# Defocus contrast of an alternating grating under a disc source

## Premises and conventions

I derive the fringe contrast in the aerial image of an alternating phase-shifting grating as a function of defocus, for a source that fills a disc uniformly. I refer all lateral lengths and directions to the wafer side, so the reduction ratio of the lens does not appear. The coordinate $x$ runs across the lines and $y$ along them. The coordinate $z$ runs along the optical axis in the direction of propagation, with $z=0$ at best focus.

The wavelength is $\lambda$, the wavenumber is $k=2\pi/\lambda$, and the time factor is $e^{-i\omega t}$. I label a plane wave by its transverse direction cosines $\mathbf v=(v_x,v_y)$ and write it as

$$
\exp\big[ik(v_xx+v_yy+\gamma z)\big],\qquad \gamma=\sqrt{1-|\mathbf v|^2}. \tag{1}
$$

My premises are these.

- **P1, scalar field.** The light is a monochromatic scalar field $E$ with intensity $|E|^2$. The image forms in a homogeneous medium of refractive index 1.
- **P2, thin mask.** The mask multiplies the incident field by a transmission $t(x)$ that is the same for every direction of illumination. It is an infinite row of openings of width $w$ and spacing $p$, with $0<w<p$. The openings transmit with amplitudes $+1$ and $-1$ in turn, and the lines between them are opaque.
- **P3, disc source.** The illumination consists of mutually incoherent plane waves of equal strength. Their directions $\mathbf s=(s_x,s_y)$ uniformly fill a disc centred on the axis, of radius $\rho=\sigma\,\mathrm{NA}$, with $0<\sigma<1$.
- **P4, ideal lens.** A wave with $|\mathbf v|\le\mathrm{NA}<1$ reaches the plane $z=0$ with unchanged amplitude and no phase error. A wave with $|\mathbf v|>\mathrm{NA}$ is blocked.
- **P5, two beams.** For every source direction the lens collects both first diffraction orders and no other order.
- **P6, paraxial propagation.** In the propagation phase I replace $\gamma$ by $1-|\mathbf v|^2/2$.

I define the contrast of an intensity pattern as

$$
C=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}. \tag{2}
$$

The main result uses all six premises. In step 6 I drop P6 and bound the change that this makes.

## 1. The spectrum of the mask

I put the centre of a $+1$ opening at $x=0$, so the next opening, with amplitude $-1$, is centred at $x=p$. The transmission obeys $t(x+p)=-t(x)$, and its period is $2p$. Its Fourier series is therefore

$$
t(x)=\sum_{m=-\infty}^{\infty}c_m\,e^{i\pi mx/p}.
$$

One period contains one opening of each sign, which gives

$$
c_m=\frac{1}{2p}\left[\int_{-w/2}^{w/2}e^{-i\pi mx/p}\,dx-\int_{p-w/2}^{p+w/2}e^{-i\pi mx/p}\,dx\right].
$$

Shifting the variable of the second integral by $p$ turns it into the first integral times $e^{-i\pi m}=(-1)^m$. For $m\neq0$ the first integral equals $(2p/\pi m)\sin(\pi mw/2p)$, so

$$
c_m=\big[1-(-1)^m\big]\,\frac{\sin(\pi mw/2p)}{\pi m}. \tag{3}
$$

For $m=0$ both integrals equal $w$ and cancel. Thus every even order vanishes, including the undiffracted one. The two first orders have the same real amplitude,

$$
c_1=c_{-1}=\frac{2}{\pi}\sin\frac{\pi w}{2p},
$$

which is positive for every width allowed by P2.

## 2. The range of pitches with two beams

A source wave in direction $\mathbf s$ has the transverse dependence $\exp[ik(s_xx+s_yy)]$. By P2 the mask multiplies it by $t(x)$, so order $m$ acquires the additional transverse wavenumber $\pi m/p$. Its direction is

$$
\mathbf v_m=(s_x+ma,\;s_y),\qquad a=\frac{\lambda}{2p},\qquad ka=\frac{\pi}{p}. \tag{4}
$$

As $\mathbf s$ runs over the source, $\mathbf v_m$ runs over a disc of radius $\rho$ centred at $(ma,0)$. The farthest point of either first-order disc lies at a distance $a+\rho$ from the axis. Both first orders therefore pass for every source direction when

$$
a+\rho\le\mathrm{NA}.
$$

The second orders have zero amplitude by (3), so the next ones to exclude are the third. Their discs lie wholly outside the pupil when

$$
3a-\rho>\mathrm{NA},
$$

and the discs of all higher orders then lie farther out still. I insert $a=\lambda/2p$ and $\rho=\sigma\,\mathrm{NA}$ and solve both inequalities for the pitch:

$$
\frac{\lambda}{2(1-\sigma)\,\mathrm{NA}}\;\le\;p\;<\;\frac{3\lambda}{2(1+\sigma)\,\mathrm{NA}}. \tag{5}
$$

Inside this window P5 holds for any opening width. The window is non-empty when $1+\sigma<3(1-\sigma)$, that is, for $\sigma<1/2$.

## 3. The image from one source direction

By P4 and P5 the field behind the lens is the sum of two plane waves of the form (1):

$$
E_{\mathbf s}=c_1\,e^{ik(s_xx+s_yy)}\left[e^{ik(ax+\gamma_+z)}+e^{ik(-ax+\gamma_-z)}\right],
$$

where

$$
\gamma_\pm=\sqrt{1-(s_x\pm a)^2-s_y^2}. \tag{6}
$$

The exponential in front has unit modulus. For two real phases, $|e^{i\phi_1}+e^{i\phi_2}|^2=2+2\cos(\phi_1-\phi_2)$. With $2ka=2\pi/p$ from (4), the intensity is

$$
I_{\mathbf s}(x,z)=2c_1^2\left[1+\cos\left(\frac{2\pi x}{p}+kz(\gamma_+-\gamma_-)\right)\right].
$$

Its period is $p$, half the period of the mask transmission, so $p$ is the printed pitch. To read the defocus term as a displacement, I use $k=\pi/(pa)$ and write

$$
I_{\mathbf s}(x,z)=2c_1^2\left[1+\cos\frac{2\pi(x-\Delta)}{p}\right],\qquad \Delta=\frac{z(\gamma_--\gamma_+)}{2a}. \tag{7}
$$

A single source direction thus gives fringes of contrast 1 in every plane, and defocus moves them sideways by $\Delta$.

Now I apply P6. The two axial direction cosines become

$$
\gamma_\pm\;\to\;1-\tfrac12\left(s_x^2+s_y^2+a^2\right)\mp as_x .
$$

The constant and the bracket are common to the two orders and cancel in the difference. This leaves $\gamma_--\gamma_+=2as_x$, and hence

$$
\Delta=z\,s_x. \tag{8}
$$

The component $s_y$, along the lines, has dropped out. For the axial source point $\Delta=0$, so its image is independent of $z$. For $s_x>0$ the fringes move toward positive $x$ as $z$ increases.

## 4. The average over the disc

The source waves are mutually incoherent by P3, so their intensities add. I normalise the total incident intensity to 1, which makes the image the mean of (7) over the disc. I denote that mean by angle brackets and expand the cosine:

$$
\left\langle\cos\frac{2\pi(x-\Delta)}{p}\right\rangle=\cos\frac{2\pi x}{p}\left\langle\cos\frac{2\pi\Delta}{p}\right\rangle+\sin\frac{2\pi x}{p}\left\langle\sin\frac{2\pi\Delta}{p}\right\rangle .
$$

The reflection $s_x\to-s_x$ maps the disc onto itself. It also exchanges $\gamma_+$ and $\gamma_-$ in (6) and so reverses $\Delta$, with or without P6. The mean of the sine is therefore zero, and the image is

$$
I(x,z)=2c_1^2\left[1+M(z)\cos\frac{2\pi x}{p}\right],\qquad M(z)=\left\langle\cos\frac{2\pi\Delta}{p}\right\rangle. \tag{9}
$$

The extreme intensities are $2c_1^2(1\pm|M|)$, so the definition (2) gives $C=|M|$. At best focus $\Delta=0$ for every direction and $M=1$. The modulation $M(z)$ is thus the factor by which defocus multiplies the fringe amplitude.

To evaluate $M$ with the paraxial shift (8), I use polar coordinates on the source, $s_x=\rho r\cos\varphi$ and $s_y=\rho r\sin\varphi$, with $0\le r\le1$. The normalised area element is $r\,dr\,d\varphi/\pi$. The phase becomes $2\pi\Delta/p=ur\cos\varphi$, where $u=2\pi z\rho/p$ is the fringe phase shift produced by the rim point $\mathbf s=(\rho,0)$. Then

$$
M=\frac1\pi\int_0^1r\,dr\int_0^{2\pi}\cos(ur\cos\varphi)\,d\varphi .
$$

Bessel's integral, $\int_0^{2\pi}\cos(\xi\cos\varphi)\,d\varphi=2\pi J_0(\xi)$, performs the angular integration. I then substitute $\xi=ur$ and use the identity $d[\xi J_1(\xi)]/d\xi=\xi J_0(\xi)$:

$$
M=2\int_0^1J_0(ur)\,r\,dr=\frac{2}{u^2}\int_0^u\xi J_0(\xi)\,d\xi=\frac{2J_1(u)}{u}.
$$

I call this function $B(u)$, with $B(0)=1$ by continuity. Under P1 to P6 the result is

$$
\boxed{\;C(z)=|B(u)|,\qquad B(u)=\frac{2J_1(u)}{u},\qquad u=\frac{2\pi z\,\sigma\,\mathrm{NA}}{p}\;} \tag{10}
$$

## 5. Consequences of the result

**What stays fixed.** By (9) the intensity averaged over a pitch is $2c_1^2$ in every plane, and the extrema stay at integer multiples of $p/2$. The opening width sets this mean intensity and cancels from the contrast. At fixed $p$ and $\sigma\,\mathrm{NA}$ the wavelength is absent from (10), although it sets the window (5). Since $J_1$ is odd, $B$ is even, and the contrast is the same on both sides of focus.

**Small defocus.** The power series of $J_1$ gives

$$
B(u)=\sum_{n=0}^{\infty}\frac{(-1)^n(u/2)^{2n}}{n!\,(n+1)!}=1-\frac{u^2}{8}+\frac{u^4}{192}-\dots
$$

To leading order the loss of contrast is therefore

$$
1-C\simeq\frac{u^2}{8}=\frac{\pi^2z^2\rho^2}{2p^2}. \tag{11}
$$

I can check the coefficient without Bessel functions. Expanding the cosine in (9) gives $1-M\simeq\tfrac12(2\pi z/p)^2\langle s_x^2\rangle$. The second moment of the disc is $\langle s_x^2\rangle=\rho^2/4$, and inserting it reproduces (11).

**Vanishing and reversal.** The identity $d[J_1(u)/u]/du=-J_2(u)/u$ gives $B'(u)=-2J_2(u)/u$. Hence $B$ decreases steadily from $u=0$ to the first positive zero of $J_2$, which is $j_{2,1}=$ 5.136. On the way it passes through zero at the first positive zero of $J_1$, which is $j_{1,1}=$ 3.832. The paraxial image is therefore uniform at the defocus $\pm z_0$, where

$$
z_0=\frac{j_{1,1}}{2\pi}\,\frac{p}{\sigma\,\mathrm{NA}}. \tag{12}
$$

Just beyond $z_0$ the modulation is negative, and by (9) the bright fringes lie at the positions of the opaque lines. This reversed pattern reaches a contrast of 0.132 at $u=j_{2,1}$.

**Depth of focus.** Suppose I require a contrast of at least $C_*$, with $0<C_*<1$. Because $B$ decreases steadily, the equation $B(u_*)=C_*$ has a single root between 0 and $j_{1,1}$. The requirement is met throughout $|z|\le z_*$, where

$$
z_*=\frac{u_*}{2\pi}\,\frac{p}{\sigma\,\mathrm{NA}}. \tag{13}
$$

Halving $\sigma$ at fixed pitch and aperture doubles $z_*$. It also widens the window (5) at both ends, so P5 continues to hold.

## 6. A bound on the paraxial error

Equations (7) and (9) were obtained without P6, so I can return to them with the square roots (6) intact. Subtracting the squares gives $\gamma_-^2-\gamma_+^2=4as_x$. Dividing by $\gamma_++\gamma_-$ and inserting the result in (7), I find

$$
\Delta=\frac{z\,s_x}{\bar\gamma},\qquad \bar\gamma=\frac{\gamma_++\gamma_-}{2}.
$$

The modulation under P1 to P5, which I call non-paraxial, is then

$$
M_{\mathrm{np}}=\frac1\pi\int_0^1r\,dr\int_0^{2\pi}\cos\left(\frac{ur\cos\varphi}{\bar\gamma}\right)d\varphi, \tag{14}
$$

with $\bar\gamma$ depending on the source point.

To bound $\bar\gamma$, I write $\gamma_\pm^2=A\mp b$, with $A=1-a^2-|\mathbf s|^2$ and $b=2as_x$. Both orders lie inside the pupil, so $A>|b|$. Squaring the sum of the roots gives

$$
4\bar\gamma^2=2\left(A+\sqrt{A^2-b^2}\right).
$$

This expression increases with $A$ and decreases with $|b|$. At the centre of the source $A$ is greatest and $b$ is zero. At the rim points $(\pm\rho,0)$, $A$ is least and $|b|$ is greatest. Over the whole disc, therefore, $\gamma_1\le\bar\gamma\le\gamma_0$, where

$$
\gamma_0=\sqrt{1-a^2},\qquad \gamma_1=\tfrac12\left[\sqrt{1-(a+\rho)^2}+\sqrt{1-(a-\rho)^2}\right]. \tag{15}
$$

Since (14) is even in $u$, I take $u>0$, and I restrict the defocus to $u\le\pi\gamma_1$. The magnitude of the phase in (14) then stays between 0 and $\pi$, where the cosine is decreasing. Replacing $\bar\gamma$ by $\gamma_1$ can thus lower the integrand but cannot raise it, and replacing it by $\gamma_0$ does the opposite. With a constant in place of $\bar\gamma$ the integral is that of step 4, so

$$
B\!\left(\frac{u}{\gamma_1}\right)\le M_{\mathrm{np}}\le B\!\left(\frac{u}{\gamma_0}\right),\qquad 0<u\le\pi\gamma_1. \tag{16}
$$

Both arguments are at most $\pi$, which is less than $j_{1,1}$. Hence $M_{\mathrm{np}}$ is positive in this range and equals the contrast. Because $\gamma_0<1$ and $B$ is decreasing there, the upper bound lies below $B(u)$: the paraxial formula overestimates the contrast in this range. Both $\gamma_0$ and $\gamma_1$ lie between $\sqrt{1-\mathrm{NA}^2}$ and 1, so the two bounds close on (10) as $\mathrm{NA}\to0$ at fixed $u$.

The same bounds locate the depth of focus. At $z=\gamma_1z_*$ the lower bound equals $C_*$, and at $z=\gamma_0z_*$ the upper bound equals $C_*$. Within the range of (16), $M_{\mathrm{np}}$ decreases with $z$, because each cosine in (14) does. Provided that $u_*\gamma_0\le\pi\gamma_1$, the non-paraxial contrast therefore falls to $C_*$ at a defocus between $\gamma_1z_*$ and $\gamma_0z_*$.

## 7. Numerical illustration

I take as given an ArF exposure with $\lambda=$ 193 nm, $\mathrm{NA}=$ 0.75 and $\sigma=$ 0.2, a printed pitch $p=$ 200 nm, and a defocus $z=$ 200 nm. The results are those of the scalar, thin-mask model defined above.

First I check P5. The source radius is $\rho=$ 0.150, and the first orders are offset by $a=$ 0.4825. The first-order discs reach out to $a+\rho=$ 0.6325, inside the pupil. The third-order discs come no closer to the axis than $3a-\rho=$ 1.2975, outside the pupil. Equivalently, the pitch lies within the window (5), which runs from 161 nm to 322 nm.

By (8), the rim points $(\pm\rho,0)$ shift their fringes by 30 nm in opposite directions. Each shift is 0.150 of a pitch, so $u=$ 0.942. With $J_1(u)=$ 0.4208, equation (10) gives a contrast $C=$ **0.893**. The loss of contrast is 0.107, for which the leading term (11) gives 0.111.

By (12), the paraxial fringes first vanish at $z_0=$ 813 nm. For a required contrast $C_*=$ 0.8 the root is $u_*=$ 1.31, and (13) allows a paraxial defocus of 278 nm on either side of focus.

In the plot below I show the paraxial contrast (10) against defocus at $p=$ 200 nm and $\mathrm{NA}=$ 0.75, for $\sigma=$ 0.2 and for a source of half that radius. With the larger source the contrast falls to $C_*$ at $z_*$, vanishes at $z_0$, and returns with reversed fringes to a maximum of only 0.132. Halving $\sigma$ stretches the curve to twice its width and so doubles the depth of focus.

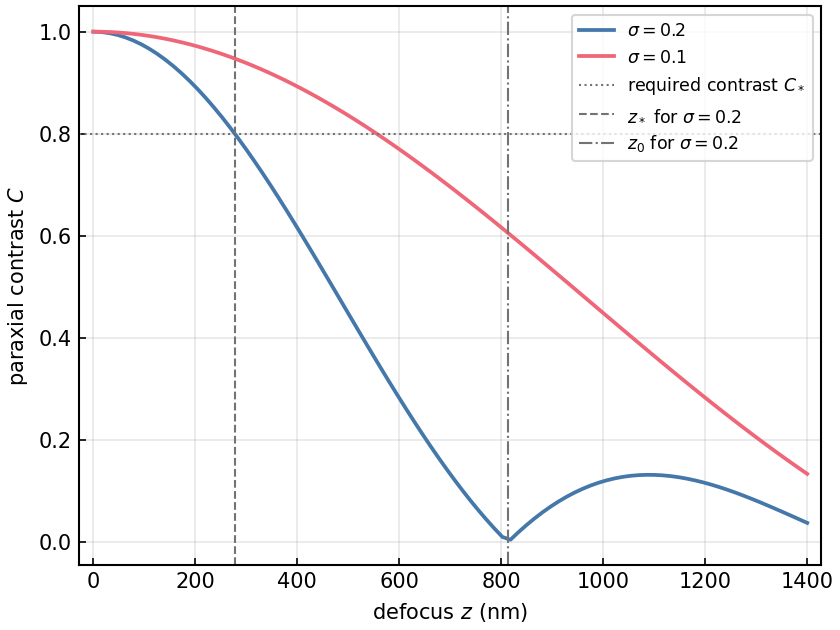

Finally I drop P6. Equation (15) gives $\gamma_0=$ 0.876 and $\gamma_1=$ 0.859. The ratio $u/\gamma_1=$ 1.10 is below $\pi$, so (16) applies and places the contrast between 0.857 and 0.862. Numerical integration of (14) gives $M_{\mathrm{np}}=$ **0.859**, lower than the paraxial value by 0.034. The condition $u_*\gamma_0\le\pi\gamma_1$ also holds, so the allowed defocus lies between 239 nm and 244 nm. At the given defocus of 200 nm the required contrast of 0.8 is met both with and without the paraxial premise.